\section*{Grain density under exponentially accelerating nucleation}

\subsection*{Premises}
Treat a molten film as an infinite plane. Trial nuclei appear independently at random positions, at a rate $I(t)$ per unit area. Each grows from zero radius as a disc with constant speed $v$. A trial nucleus that lands in solid makes no grain; its disc stays inside the disc it landed in and covers nothing new.

\subsection*{Three-variable model}
Per unit area, let $n$, $P$ and $X$ be the number, summed perimeter and summed area of all discs, overlaps included. A perimeter grows at the rate $2\pi v$, and an area at $v$ times its perimeter, so
\begin{equation}
\dot n=I,\qquad \dot P=2\pi v\,n,\qquad \dot X=vP.
\label{eq:chain}
\end{equation}
The number of discs covering a point is Poisson distributed with mean $X$. The liquid fraction is therefore $e^{-X}$, and the final grain density is
\begin{equation}
N=\int e^{-X}\,dn .
\label{eq:count}
\end{equation}

Take $I=I_0e^{t/\tau}$ with $\tau>0$, and let all three variables vanish as $t\to-\infty$. The solution is a single growing mode,
\begin{equation}
n=\tau I,\qquad P=2\pi v\tau^2I,\qquad X=2\pi v^2\tau^3I .
\end{equation}
Thus $X=2\pi v^2\tau^2n$ at every instant, and Eq.~\eqref{eq:count} gives
\begin{equation}
N_\infty=\int_0^\infty e^{-2\pi v^2\tau^2n}\,dn=\frac{1}{2\pi v^2\tau^2}.
\label{eq:result}
\end{equation}
The prefactor $I_0$ drops out because changing it amounts to shifting the origin of time.

\subsection*{Comparison with general Avrami kinetics}
For any rate switched on at $t_0$, summing the disc areas gives the Avrami expression
\begin{equation}
X(t)=\pi v^2\int_{t_0}^{t}I(t')\,(t-t')^2\,dt' .
\end{equation}
Differentiating three times gives $d^3X/dt^3=2\pi v^2I$, as does Eq.~\eqref{eq:chain}. The exponential rate with $t_0\to-\infty$ reproduces the single mode.

For a start at $t_0=0$, put $s=t/\tau$ and $\epsilon=2\pi v^2\tau^3I_0$. Then
\begin{equation}
X=\epsilon\left(e^s-1-s-\tfrac12s^2\right),\qquad
\frac{N}{N_\infty}=\int_0^\infty\epsilon e^s e^{-X}\,ds .
\end{equation}
Substituting $\epsilon e^s=dX/ds+\epsilon(1+s)$ yields
\begin{equation}
\frac{N}{N_\infty}=1+\delta,\qquad
\delta=\epsilon\int_0^\infty(1+s)\,e^{-X}\,ds .
\label{eq:excess}
\end{equation}
Since $X\ge\epsilon s^3/6$,
\begin{equation}
0<\delta\le\Gamma\!\left(\tfrac43\right)(6\epsilon^2)^{1/3}
+\tfrac12\Gamma\!\left(\tfrac53\right)(36\epsilon)^{1/3}.
\end{equation}
A finite start therefore adds grains, and Eq.~\eqref{eq:result} is recovered as $\epsilon\to0$.

\subsection*{A model silicon film on two oxides}
Assume that the temperature falls as $T=T_0-qt$ throughout solidification and that $I=I_0e^{(T_0-T)/\theta}$. Then $\tau=\theta/q$ and $N_\infty=q^2/(2\pi v^2\theta^2)$.

The assumed parameters are $\theta=10$~K, $v=10$~m/s and $I_0=10~\mu\mathrm{m}^{-2}\,\mathrm{ns}^{-1}$, with assumed cooling rates of 10~K/ns on a thick oxide and 20~K/ns on a thin one. The last two rows follow from Eq.~\eqref{eq:excess} by quadrature, for nucleation switched on at $T_0$.

\begin{center}
\begin{tabular}{lcc}
 & thick oxide & thin oxide\\
\hline
$\tau$ (ns) & 1 & 0.500\\
$N_\infty$ ($\mu\mathrm{m}^{-2}$) & 1590 & 6370\\
grain size $N_\infty^{-1/2}$ (nm) & 25.1 & 12.5\\
$\delta$ with prefactor $I_0$ (\%) & 10 & 2.3\\
$\delta$ with prefactor $I_0/100$ (\%) & 0.32 & 0.059
\end{tabular}
\end{center}

In this model, doubling the cooling rate quadruples $N_\infty$ and halves the grain size. With the smaller prefactor, both films lie within one percent of Eq.~\eqref{eq:result}.

Compared with its upper bound, the excess $\delta$ from Eq.~\eqref{eq:excess} is of similar size near $\epsilon=1$ but falls faster as $\epsilon\to0$, as the logarithmic plot shows. Since $\delta$ depends on $\epsilon$ alone, the four tabulated cases, all with $\theta=10$~K and $v=10$~m/s, lie on one curve, from $\epsilon=0.0063$ for the thick oxide with prefactor $I_0$ to $\epsilon=7.9 \times 10^{-6}$ for the thin oxide with $I_0/100$. Faster cooling and a smaller prefactor both lower $\epsilon$ and bring $N/N_\infty$ closer to one.

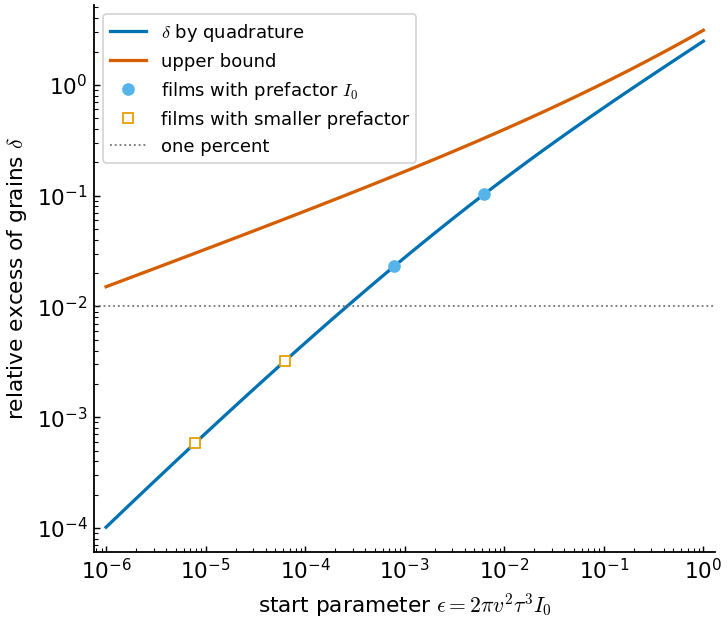

